# Sequential spin filters and polarisers: a guided derivation

## Premises and conventions

Cover the text below each **Pause** until you have written down your own prediction.

Angular momenta are measured in units of $\hbar$. The components of $\mathbf J$ obey $[J_x,J_y]=iJ_z$ and its cyclic permutations. The spin has a fixed $j$, so each component has the $2j+1$ non-degenerate eigenvalues $-j,-j+1,\dots,j$.

The analysis axis is tilted by an angle $b$ from $z$, with $0\le b\le\pi$:

$$\mathbf n=\sin b\,\mathbf x+\cos b\,\mathbf z .$$

The eigenvalue of $J_n=\mathbf n\cdot\mathbf J$ is called $m'$, and its normalised eigenvector is $|m'\rangle_n$. I abbreviate $c=\cos(b/2)$ and $s=\sin(b/2)$.

Two measurement postulates are used.

1. **Born rule.** If $\Pi$ projects onto the eigenspace of an outcome, a normalised state $|\psi\rangle$ gives this outcome with probability $\langle\psi|\Pi|\psi\rangle$.
2. **Projection rule.** After this outcome the state is $\Pi|\psi\rangle$ divided by its norm.

An ideal filter measures one component, transmits one outcome and blocks the others.

## Step 1: Turn the question into amplitudes

The spin is prepared in $|\psi\rangle$ with $m=j$ along $z$. Expand it in the eigenvectors of the tilted component:

$$|\psi\rangle=\sum_{m'=-j}^{j}a_{m'}|m'\rangle_n,\qquad P(m')=|a_{m'}|^2 .$$

The second equation is the Born rule with $\Pi=|m'\rangle_n\langle m'|_n$.

**Pause.** Which two equations characterise $|\psi\rangle$ as the top state along $z$?

They are

$$J_z|\psi\rangle=j|\psi\rangle,\qquad J_+|\psi\rangle=0,\qquad J_+=J_x+iJ_y .$$

The second holds because $J_+$ raises $m$ by one, and there is no eigenvalue $j+1$. The task is now to write these operators in terms of operators that act simply on $|m'\rangle_n$.

## Step 2: Change to the tilted frame

Complete $\mathbf n$ to a right-handed triad with $\mathbf y$ and

$$\mathbf x'=\cos b\,\mathbf x-\sin b\,\mathbf z .$$

Solving for the old axes gives

$$\mathbf x=\cos b\,\mathbf x'+\sin b\,\mathbf n,\qquad \mathbf z=-\sin b\,\mathbf x'+\cos b\,\mathbf n .$$

Since the triad is right-handed, $J_{x'},J_y,J_n$ obey the same commutation relations as $J_x,J_y,J_z$. The operators $J'_\pm=J_{x'}\pm iJ_y$ therefore raise and lower $m'$ by one. Insert

$$J_{x'}=\tfrac12(J'_++J'_-),\qquad iJ_y=\tfrac12(J'_+-J'_-)$$

and use $\cos b=c^2-s^2$, $\sin b=2sc$, $1+\cos b=2c^2$ and $1-\cos b=2s^2$:

$$J_+=c^2J'_+-s^2J'_-+2sc\,J_n,$$

$$J_z=(c^2-s^2)J_n-sc\,(J'_++J'_-).$$

**Pause.** Each of these would connect three neighbouring amplitudes. Which combination removes $J'_-$?

Multiply the first line by $c$, the second by $s$, and subtract. The three coefficients become

- for $J'_-$: $-s^2c+s^2c=0$;
- for $J'_+$: $c^3+s^2c=c$;
- for $J_n$: $2sc^2-s(c^2-s^2)=s(c^2+s^2)=s$.

Hence

$$cJ_+-sJ_z=cJ'_++sJ_n .$$

Apply both sides to $|\psi\rangle$. The left side gives $-sj|\psi\rangle$ by the two equations of Step 1, so

$$\left[cJ'_++s\,(J_n+j)\right]|\psi\rangle=0 .$$

This equation connects neighbouring amplitudes in pairs.

## Step 3: Solve the recursion

The ladder operator acts as

$$J'_+|m'\rangle_n=\sqrt{(j-m')(j+m'+1)}\;|m'+1\rangle_n$$

with the usual choice of phases. Take the component along $|m'+1\rangle_n$, for $m'\le j-1$:

$$c\sqrt{(j-m')(j+m'+1)}\;a_{m'}+s\,(j+m'+1)\,a_{m'+1}=0 .$$

Because $j+m'+1>0$, we may divide by its square root:

$$c\sqrt{j-m'}\;a_{m'}=-s\sqrt{j+m'+1}\;a_{m'+1}.$$

First let $b<\pi$, so that $c\neq0$. Count downwards from the top with $k=j-m'$, which runs from $0$ to $2j$, and write $P_k=P(j-k)$. Squaring the magnitudes with $m'=j-k-1$ yields

$$\frac{P_{k+1}}{P_k}=\frac{2j-k}{k+1}\,\tan^2\frac b2 .$$

**Pause.** Which familiar numbers have the successive ratio $(2j-k)/(k+1)$?

The binomial coefficients do:

$$\binom{2j}{k+1}\Big/\binom{2j}{k}=\frac{2j-k}{k+1}.$$

Starting from $k=0$, repeated multiplication gives

$$P_k=P_0\binom{2j}{k}\tan^{2k}\frac b2 .$$

The probabilities add up to one, and the binomial theorem performs the sum:

$$1=P_0\sum_{k=0}^{2j}\binom{2j}{k}\tan^{2k}\frac b2=P_0\left(1+\tan^2\frac b2\right)^{2j}=\frac{P_0}{c^{4j}} .$$

Thus $P_0=c^{4j}$ and $P_k=\binom{2j}{k}c^{4j-2k}s^{2k}$. With $k=j-m'$ and the symmetry of the binomial coefficient,

$$\boxed{P(m')=\binom{2j}{j+m'}\cos^{2(j+m')}\frac b2\;\sin^{2(j-m')}\frac b2}$$

At $b=\pi$ we have $c=0$ and $s=1$. The equation at the end of Step 2 then reads $(J_n+j)|\psi\rangle=0$, so $m'=-j$ is certain. The boxed formula gives the same, with $0^0=1$ for the exponent zero.

**Pause.** What should the mean of $m'$ be? Find it without the formula first.

From $J_n=\sin b\,J_x+\cos b\,J_z$ and $\langle J_x\rangle=0$ in the state $|\psi\rangle$, the mean is $j\cos b$. From the formula, $k$ is binomially distributed with $2j$ trials and success probability $s^2$, so its mean is $2js^2$. Hence the mean of $m'=j-k$ is $j(1-2s^2)=j\cos b$. The two agree.

## Step 4: Put filters in sequence

For $j=\tfrac12$ the boxed formula becomes

$$P(+\tfrac12)=\cos^2\frac b2,\qquad P(-\tfrac12)=\sin^2\frac b2 .$$

Consider three filters that transmit $+z$, then $+n$, then $-z$. All fractions refer to the spins that leave the first filter.

**Pause.** Without the middle filter nothing passes, because $+z$ and $-z$ are orthogonal. Does an additional filter leave this zero unchanged?

Follow the state. The first filter delivers $|{+z}\rangle$. The second transmits it with probability $\cos^2(b/2)$, and the projection rule makes the new state $|{+n}\rangle$.

The third filter analyses $|{+n}\rangle$ along $z$. Steps 1 to 3 apply with the two axes exchanged, since they used the commutation relations and the angle between the axes. The outcome $-\tfrac12$ therefore has probability $\sin^2(b/2)$. Multiplying the first probability by this conditional one gives

$$\boxed{P_{+z,+n,-z}=\cos^2\frac b2\,\sin^2\frac b2=\frac{\sin^2b}{4}}$$

The middle filter opens the path for every $0<b<\pi$. The largest fraction is $\tfrac14$, reached at $b=\pi/2$, where $\sin^2b=1$.

Step 4 is illustrated here for $j=\tfrac12$, with the outer filters fixed at $+z$ and $-z$: the two single-filter probabilities and their product are plotted against the tilt $b$ of the middle filter. As $b$ grows, fewer spins pass the middle filter, but a larger share of those then passes the last one. The product vanishes at both ends and peaks where the two probabilities are equal.

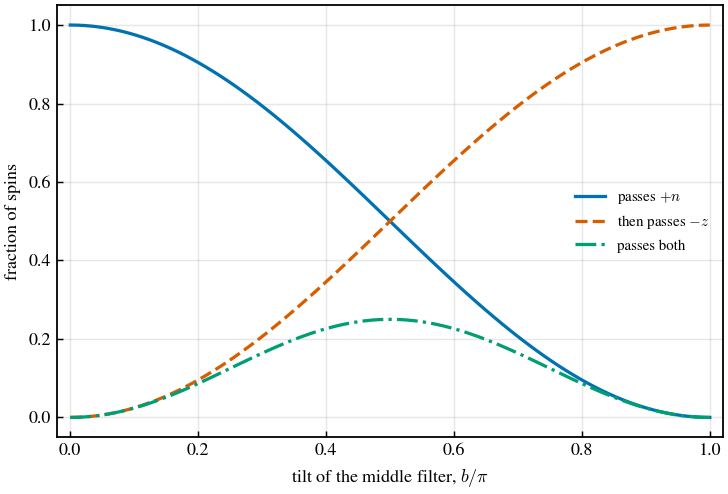

The same argument covers general $j$ when the filters transmit $m=j$ along $z$, then $m'=j$ along $\mathbf n$, then $m=-j$ along $z$. The two factors are $c^{4j}$ and $s^{4j}$, so the transmitted fraction is

$$\left(\frac{\sin^2b}{4}\right)^{2j}.$$

## Step 5: Compare with polarisers

Let photons travel along one fixed direction. An ideal linear polariser at angle $\theta$ in the transverse plane projects onto

$$|\theta\rangle=\cos\theta\,|0\rangle+\sin\theta\,|\pi/2\rangle,$$

where $|0\rangle$ and $|\pi/2\rangle$ are orthonormal linear polarisations. The overlap of two such states is

$$\langle\theta_1|\theta_2\rangle=\cos\theta_1\cos\theta_2+\sin\theta_1\sin\theta_2=\cos(\theta_2-\theta_1).$$

**Pause.** Place a polariser at angle $b$ between two crossed ones at $0$ and $\pi/2$. What fraction of the photons behind the first one passes the other two?

The Born rule gives $\cos^2b$ at the inserted polariser. The photon is then in $|b\rangle$, and the last polariser transmits it with probability $\cos^2(\pi/2-b)=\sin^2b$. Therefore

$$\boxed{P_{0,b,\pi/2}=\cos^2b\,\sin^2b=\frac{\sin^2 2b}{4}}$$

This is the spin-$\tfrac12$ result with $b$ replaced by $2b$. The overlap of two linear polarisations contains the full angle between the polarisers, while the magnitude of the spin overlap contains half the angle between the axes. Orthogonal polarisations accordingly lie $\pi/2$ apart, and orthogonal spin-$\tfrac12$ states belong to axes $\pi$ apart.

## Step 6: Apply the result to hydrogen atoms

The ground state of hydrogen has no orbital angular momentum, so the electron contributes its spin $\tfrac12$. The proton has a spin too.

**Pause.** Which premises let us ignore the proton spin and the precession of the electron spin?

Take the following model of the beam line.

- The field is strong, and the coupling between electron and proton spin is left out. The spin Hamiltonian is then $H=H_e\otimes1+1\otimes H_p$.
- Inside a filter with axis $\mathbf u$ the field points along $\mathbf u$, so $H_e=\hbar\omega S_u$ with a real $\omega$ set by the field strength.
- Between filters the field direction turns suddenly, which leaves the spin state unchanged during the turn.
- Each filter acts on the electron spin by a projector $\Pi\otimes1$.

Let $\rho$ be any joint spin state that reaches the first filter and has a non-zero chance to pass. The transmitted part is

$$(\Pi_{+z}\otimes1)\,\rho\,(\Pi_{+z}\otimes1)=|{+z}\rangle\langle{+z}|\otimes\langle{+z}|\rho|{+z}\rangle .$$

After normalisation this is a product of $|{+z}\rangle\langle{+z}|$ and a proton state $\rho_p$ of unit trace. The later filters do not act on the proton. Its own evolution is unitary and preserves the trace, so the proton contributes a factor one to every probability.

The precession drops out as well. In the middle filter the evolution operator $U_n$ is a function of $S_n$ and commutes with $\Pi_{+n}$. Hence

$$\|\Pi_{+n}U_n|{+z}\rangle\|=\|U_n\Pi_{+n}|{+z}\rangle\|=\|\Pi_{+n}|{+z}\rangle\| .$$

The transmitted electron state is $|{+n}\rangle$ up to a phase. The same reasoning with $S_z$ and $\Pi_{-z}$ holds in the last filter. In the first filter, $|{+z}\rangle$ acquires a phase after its selection. The fraction $\sin^2(b)/4$ therefore applies to the electron spin of these atoms.

## Numerical illustration

Let the middle filter of this model have the field components $B_x=$ 1.2 T and $B_z=$ 1.6 T, with $B_y=0$. Let 20000 atoms leave the first filter. Every atom transmitted by the last filter is counted, and no atoms are lost elsewhere than in the blocked beams.

**Pause.** Before reading on, find the angle and estimate the number of atoms behind the last filter.

The field direction fixes the tilt:

$$b=\arctan\frac{B_x}{B_z},$$

which is 36.9 degrees. The steps give:

| Quantity | Formula | Value |
|---|---|---|
| Passes $+n$ | $\cos^2(b/2)$ | 0.900 |
| Then passes $-z$ | $\sin^2(b/2)$ | 0.100 |
| Passes both | $\sin^2(b)/4$ | 0.0900 |

The expected count behind the last filter is $N_0\sin^2(b)/4$, or 1800 atoms. If the atoms are independent, the count follows a binomial distribution with standard deviation $\sqrt{N_0P(1-P)}$, where $P=\sin^2(b)/4$. This is 40 atoms. With the middle filter removed and the field along $z$ throughout, the expected count is zero.